# Equivalent closed-shell energy expressions in a finite basis

A closed-shell Hartree–Fock calculation yields a density matrix, a Fock matrix and a list of orbital energies. The electronic energy can be assembled from these in several ways:

$$E_\text{el}=\operatorname{Tr}PH+\tfrac12\operatorname{Tr}PG=\tfrac12\operatorname{Tr}P(H+F),$$

and, at self-consistency,

$$E_\text{el}=\sum_i(\varepsilon_i+h_{ii})=2\sum_i\varepsilon_i-\tfrac12\operatorname{Tr}PG .$$

The derivation below fixes every factor of one half and shows which expressions need self-consistency.

## 1. Premises and conventions

- The nuclei are fixed and the Hamiltonian is nonrelativistic and free of spin operators. Hartree atomic units are used: energies in hartree, lengths in bohr.
- The operator $h$ contains the kinetic energy of one electron and its attraction to all nuclei. $E_\text{el}$ excludes the repulsion between nuclei.
- The wavefunction is one Slater determinant with $2n$ electrons. Each of $n$ real, orthonormal spatial orbitals $\psi_i$ holds one electron of each spin. Sums over $i$ and $j$ run over these $n$ occupied orbitals.
- The orbitals are expanded in $K$ real, linearly independent basis functions, $\psi_i=\sum_\mu C_{\mu i}\phi_\mu$. The column of coefficients of orbital $i$ is $c_i$.

The overlap and core matrices are

$$S_{\mu\nu}=\int\phi_\mu\phi_\nu\,d\mathbf r,\qquad H_{\mu\nu}=\int\phi_\mu h\,\phi_\nu\,d\mathbf r .$$

Orthonormal orbitals mean $c_i^TSc_j=\delta_{ij}$. Two-electron integrals are written with the functions of electron 1 on the left and those of electron 2 on the right:

$$(\mu\nu|\lambda\sigma)=\iint\phi_\mu(1)\phi_\nu(1)\,\frac1{r_{12}}\,\phi_\lambda(2)\phi_\sigma(2)\,d\mathbf r_1d\mathbf r_2 .$$

For real functions the value is unchanged when the two functions of one electron are swapped, or when the two electrons are swapped.

The density matrix includes the double occupation:

$$P_{\mu\nu}=2\sum_iC_{\mu i}C_{\nu i},\qquad P=2\sum_ic_ic_i^T .$$

It is symmetric. For any $K\times K$ matrix $X$ this definition gives

$$\operatorname{Tr}PX=2\sum_i\operatorname{Tr}(c_ic_i^TX)=2\sum_ic_i^TXc_i. \tag{1}$$

The second step uses the cyclic property of the trace. With $X=S$, equation (1) gives $\operatorname{Tr}PS=2n$, the number of electrons. Because $P$ is symmetric, the trace is also a plain sum of elementwise products, $\operatorname{Tr}PX=\sum_{\mu\nu}P_{\mu\nu}X_{\mu\nu}$.

## 2. The energy in terms of orbitals

The Slater–Condon rules give the energy of a determinant of orthonormal spin orbitals $a,b$:

$$E_\text{el}=\sum_a\langle a|h|a\rangle+\tfrac12\sum_{ab}\left(\langle ab|r_{12}^{-1}|ab\rangle-\langle ab|r_{12}^{-1}|ba\rangle\right).$$

Each spatial orbital occurs with two spins, so the spin sums are done term by term.

1. **One-electron term.** Both spins give $h_{ii}=c_i^THc_i$. The sum is $2\sum_ih_{ii}$.
2. **Coulomb term.** All four spin combinations of a pair $i,j$ give $J_{ij}=(ii|jj)$. With the prefactor one half, the sum is $2\sum_{ij}J_{ij}$.
3. **Exchange term.** Spin integration leaves the two combinations with equal spins, and each gives $K_{ij}=(ij|ij)$. With the prefactor one half, the sum is $\sum_{ij}K_{ij}$.

Therefore

$$E_\text{el}=2\sum_ih_{ii}+\sum_{ij}(2J_{ij}-K_{ij}). \tag{2}$$

The terms with $i=j$ belong to the sum. Since $J_{ii}=K_{ii}$, such a term contributes $J_{ii}$, the repulsion between the two electrons in orbital $i$.

## 3. From orbitals to matrices

Equation (1) with $X=H$ turns the first term of (2) into $\operatorname{Tr}PH$.

For the Coulomb term, insert the expansion of the four orbitals. Each pair of coefficients with a common orbital index sums to half a density matrix element:

$$2\sum_{ij}J_{ij}=2\sum_{\mu\nu\lambda\sigma}\Big(\sum_iC_{\mu i}C_{\nu i}\Big)\Big(\sum_jC_{\lambda j}C_{\sigma j}\Big)(\mu\nu|\lambda\sigma)=\tfrac12\sum_{\mu\nu\lambda\sigma}P_{\mu\nu}P_{\lambda\sigma}(\mu\nu|\lambda\sigma).$$

In the exchange integral, orbital $i$ occurs once for each electron. Let $\mu,\nu$ label the expansion of the two factors $\psi_i$, and $\lambda,\sigma$ that of the two factors $\psi_j$:

$$\sum_{ij}K_{ij}=\sum_{\mu\nu\lambda\sigma}\Big(\sum_iC_{\mu i}C_{\nu i}\Big)\Big(\sum_jC_{\lambda j}C_{\sigma j}\Big)(\mu\lambda|\nu\sigma)=\tfrac14\sum_{\mu\nu\lambda\sigma}P_{\mu\nu}P_{\lambda\sigma}(\mu\lambda|\nu\sigma).$$

Now define the two-electron matrix

$$G_{\mu\nu}[P]=\sum_{\lambda\sigma}P_{\lambda\sigma}\left[(\mu\nu|\lambda\sigma)-\tfrac12(\mu\lambda|\nu\sigma)\right]. \tag{3}$$

The Coulomb sum minus the exchange sum is then $\tfrac12\sum_{\mu\nu}P_{\mu\nu}G_{\mu\nu}$, and

$$E_\text{el}=\operatorname{Tr}PH+\tfrac12\operatorname{Tr}PG. \tag{4}$$

The two halves have different origins. The one inside (3) says that exchange acts between electrons of equal spin. The one in front of $\operatorname{Tr}PG$ prevents each repulsion from being counted twice.

## 4. Introducing the Fock matrix

The closed-shell Fock matrix is

$$F=H+G[P]. \tag{5}$$

Adding $H$ gives $H+F=2H+G$. Multiply by $P$, take the trace and halve the result:

$$\tfrac12\operatorname{Tr}P(H+F)=\operatorname{Tr}PH+\tfrac12\operatorname{Tr}PG=E_\text{el}. \tag{6}$$

This step requires that $F$ was built from the same $P$ that multiplies it. It does not require $P$ to be converged. Equation (6) therefore gives the energy of the determinant belonging to $P$ at any stage of an iteration.

## 5. Introducing the orbital energies

Self-consistency means that the occupied columns satisfy the Roothaan–Hall equations

$$Fc_i=\varepsilon_iSc_i,\qquad F=H+G[P],\qquad P=2\sum_ic_ic_i^T, \tag{7}$$

with the same $P$ throughout. Multiply the first equation from the left by $c_i^T$ and use $c_i^TSc_i=1$:

$$\varepsilon_i=c_i^TFc_i. \tag{8}$$

Equation (1) with $X=F$ then gives

$$\operatorname{Tr}PF=2\sum_i\varepsilon_i,\qquad\text{while}\qquad\operatorname{Tr}PH=2\sum_ih_{ii}. \tag{9}$$

Half the sum of these traces is the left side of (6). Hence

$$E_\text{el}=\sum_i(\varepsilon_i+h_{ii}). \tag{10}$$

For the last form, replace $\operatorname{Tr}PH$ in (4) by $\operatorname{Tr}PF-\operatorname{Tr}PG$, which follows from (5):

$$E_\text{el}=\operatorname{Tr}PF-\tfrac12\operatorname{Tr}PG=2\sum_i\varepsilon_i-\tfrac12\operatorname{Tr}PG. \tag{11}$$

The subtraction in (11) has a direct reading. Inserting (3) and (5) into (8) gives

$$\varepsilon_i=h_{ii}+\sum_j(2J_{ij}-K_{ij}).$$

An orbital energy contains the interaction of its electron with all the others. Adding the orbital energies of all electrons counts every pair twice, and $\tfrac12\operatorname{Tr}PG$ removes the second count.

## 6. What happens before convergence

During an iteration, a Fock matrix is built from a symmetric input density $P_\text{in}$. Its occupied eigenvectors define an output density $P_\text{out}$. Let $\varepsilon_i$ and $h_{ii}$ now belong to these eigenvectors, and let $D=P_\text{out}-P_\text{in}$.

Equation (8) holds with $F=H+G[P_\text{in}]$, so (1) gives

$$\sum_i(\varepsilon_i+h_{ii})=\operatorname{Tr}P_\text{out}H+\tfrac12\operatorname{Tr}P_\text{out}G[P_\text{in}].$$

The energy of the output determinant contains $G[P_\text{out}]$ instead. Since $G$ is linear in its argument,

$$\sum_i(\varepsilon_i+h_{ii})=E_\text{el}[P_\text{out}]-\tfrac12\operatorname{Tr}P_\text{out}G[D]. \tag{12}$$

Now evaluate the form (11) with the input density in its correction term. For symmetric matrices $A$ and $B$, definition (3) gives

$$\operatorname{Tr}AG[B]=\sum_{\mu\nu\lambda\sigma}A_{\mu\nu}B_{\lambda\sigma}\left[(\mu\nu|\lambda\sigma)-\tfrac12(\mu\lambda|\nu\sigma)\right].$$

Exchanging the index pair $\mu\nu$ with $\lambda\sigma$ leaves the bracket unchanged, so $\operatorname{Tr}AG[B]=\operatorname{Tr}BG[A]$. Setting $P_\text{out}=P_\text{in}+D$ and using this symmetry,

$$\tfrac12\operatorname{Tr}P_\text{out}G[P_\text{out}]=\tfrac12\operatorname{Tr}P_\text{in}G[P_\text{in}]+\operatorname{Tr}DG[P_\text{in}]+\tfrac12\operatorname{Tr}DG[D].$$

On the other side, (1) and (8) give

$$2\sum_i\varepsilon_i-\tfrac12\operatorname{Tr}P_\text{in}G[P_\text{in}]=\operatorname{Tr}P_\text{out}H+\tfrac12\operatorname{Tr}P_\text{in}G[P_\text{in}]+\operatorname{Tr}DG[P_\text{in}].$$

Comparing the two lines yields

$$2\sum_i\varepsilon_i-\tfrac12\operatorname{Tr}P_\text{in}G[P_\text{in}]=E_\text{el}[P_\text{out}]-\tfrac12\operatorname{Tr}DG[D]. \tag{13}$$

At fixed $P_\text{out}$, the deviation in (12) is linear in $D$ and the one in (13) is quadratic. Both vanish for $D=0$, where (10) and (11) are recovered.

## 7. Summary of the forms

| Form of $E_\text{el}$ | Matrices or energies needed | Condition |
|---|---|---|
| $\operatorname{Tr}PH+\tfrac12\operatorname{Tr}PG$ | $P,H,G$ | $G$ built from $P$ |
| $\tfrac12\operatorname{Tr}P(H+F)$ | $P,H,F$ | $F$ built from $P$ |
| $\sum_i(\varepsilon_i+h_{ii})$ | occupied $\varepsilon_i$, $h_{ii}$ | self-consistency |
| $2\sum_i\varepsilon_i-\tfrac12\operatorname{Tr}PG$ | occupied $\varepsilon_i$, $P,G$ | self-consistency |

## 8. Numerical illustration: H₂ in STO-3G

The molecule has two electrons, so $n=1$. Each nucleus carries one basis function, a fixed combination of three s-type Gaussians that represents a Slater 1s function with exponent 1.24. The internuclear distance is 1.4 bohr. The following matrix elements, rounded to four decimals, are the given data of the example.

| Matrix | Diagonal element | Off-diagonal element |
|---|---|---|
| $S$ | 1 | 0.6593 |
| $H$ (hartree) | −1.1204 | −0.9584 |
| $F$ (hartree) | −0.3655 | −0.5939 |

The nuclei and their basis functions are equivalent, so the two diagonal elements of each matrix are equal.

**Orbital.** The column $(1,1)^T$ is an eigenvector of both $F$ and $S$, with eigenvalues $F_{11}+F_{12}$ and $1+S_{12}$. The column $(1,-1)^T$ is one as well, with a minus sign before the off-diagonal elements. The two solutions of the Roothaan–Hall equations are therefore

$$\varepsilon_1=\frac{F_{11}+F_{12}}{1+S_{12}},\qquad \varepsilon_2=\frac{F_{11}-F_{12}}{1-S_{12}} .$$

Their values are -0.5782 and 0.6704 hartree. The lower one is occupied. Normalisation with $c_1^TSc_1=1$ gives

$$c_1=\frac1{\sqrt{2(1+S_{12})}}\begin{pmatrix}1\\1\end{pmatrix},\qquad P=\frac1{1+S_{12}}\begin{pmatrix}1&1\\1&1\end{pmatrix}.$$

All four elements of $P$ equal 0.6027, and $\operatorname{Tr}PS=2$ as required.

**Is the Fock matrix consistent with this density?** The four distinct two-electron integrals, also given data in hartree, are:

| Integral | Value |
|---|---|
| $a=(11\vert 11)$ | 0.7746 |
| $b=(11\vert 22)$ | 0.5697 |
| $c=(11\vert 12)$ | 0.4441 |
| $d=(12\vert 12)$ | 0.2970 |

Definition (3) with equal density elements gives

$$G_{11}=\frac{\tfrac12a+b+c-\tfrac12d}{1+S_{12}},\qquad G_{12}=\frac{c+\tfrac32d-\tfrac12b}{1+S_{12}} .$$

The results are 0.7549 and 0.3645 hartree. The differences $F_{11}-H_{11}$ and $F_{12}-H_{12}$ from the first table are 0.7549 and 0.3645 hartree. Each pair agrees to within one unit of the fourth decimal, so $F$ belongs to this $P$ within the rounding of the data.

**Ingredients.** The core energy of the occupied orbital is

$$h_{11}=c_1^THc_1=\frac{H_{11}+H_{12}}{1+S_{12}} .$$

Here the lower-case $h_{11}$ refers to the orbital, and the capital $H_{11}$ to a basis function. With $G=F-H$, the pieces in hartree are:

| Quantity | Value |
|---|---|
| $h_{11}$ | -1.2528 |
| $\varepsilon_1$ | -0.5782 |
| $\operatorname{Tr}PH$ | -2.5056 |
| $\operatorname{Tr}PG$ | 1.3492 |
| $\operatorname{Tr}PF$ | -1.1564 |

**The four energies.** Each form is evaluated from these pieces:

| Form | $E_\text{el}$ (hartree) |
|---|---|
| $\operatorname{Tr}PH+\tfrac12\operatorname{Tr}PG$ | -1.8310 |
| $\tfrac12\operatorname{Tr}P(H+F)$ | -1.8310 |
| $\varepsilon_1+h_{11}$ | -1.8310 |
| $2\varepsilon_1-\tfrac12\operatorname{Tr}PG$ | -1.8310 |

The bare sum $2\varepsilon_1$ is -1.1564 hartree. It lies above the electronic energy by $\tfrac12\operatorname{Tr}PG$, which is 0.6746 hartree and equals the repulsion $J_{11}$ of the two electrons.

The scale factor $s$ of an input density $P_\text{in}=sP$ is varied in the plot, which shows the left sides of (12) and (13) with $H$, $S$ and $G[P]$ held at the values of this example. By symmetry the occupied orbital, and with it $P_\text{out}=P$, stays the same for every $s$ shown, while $\varepsilon_1$ changes with the Fock matrix $H+sG[P]$. At $s=1$ the sum $\varepsilon_1+h_{11}$ crosses the self-consistent energy of -1.8310 hartree with a finite slope, whereas the form with the correction term only touches it from below, so its error is of second order.

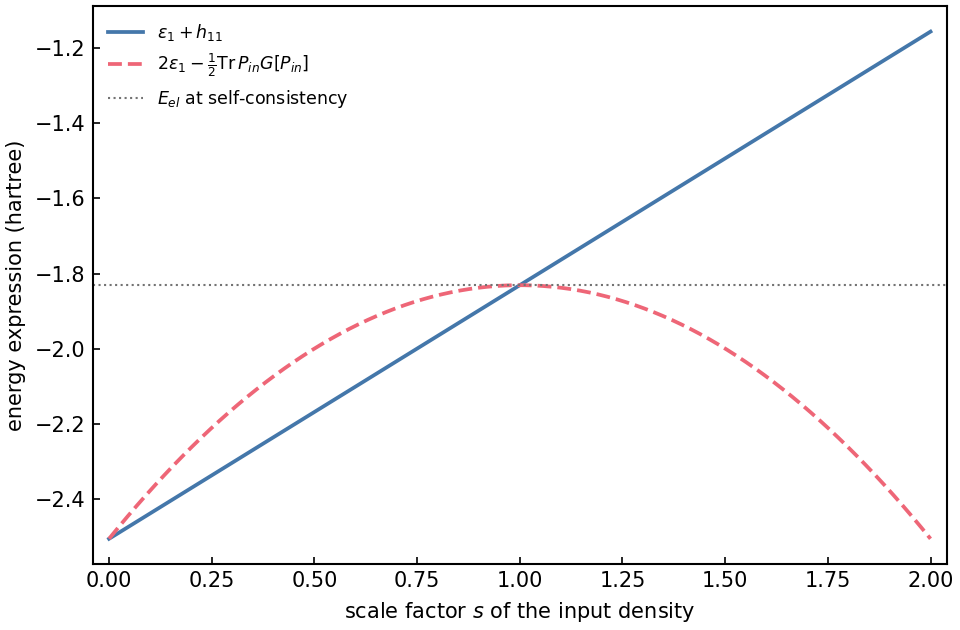

**A check without $F$.** Expanding the occupied orbital in $J_{11}=(\psi_1\psi_1|\psi_1\psi_1)$ gives

$$J_{11}=\frac{a+b+4c+2d}{2(1+S_{12})^2},$$

which is 0.6746 hartree. Equation (2) reduces to $E_\text{el}=2h_{11}+J_{11}$ and yields -1.8310 hartree, in agreement with the four forms to within one unit of the fourth decimal.

Adding the nuclear repulsion, the reciprocal of the distance in bohr, gives the total Hartree–Fock energy in this basis: **-1.1167 hartree**.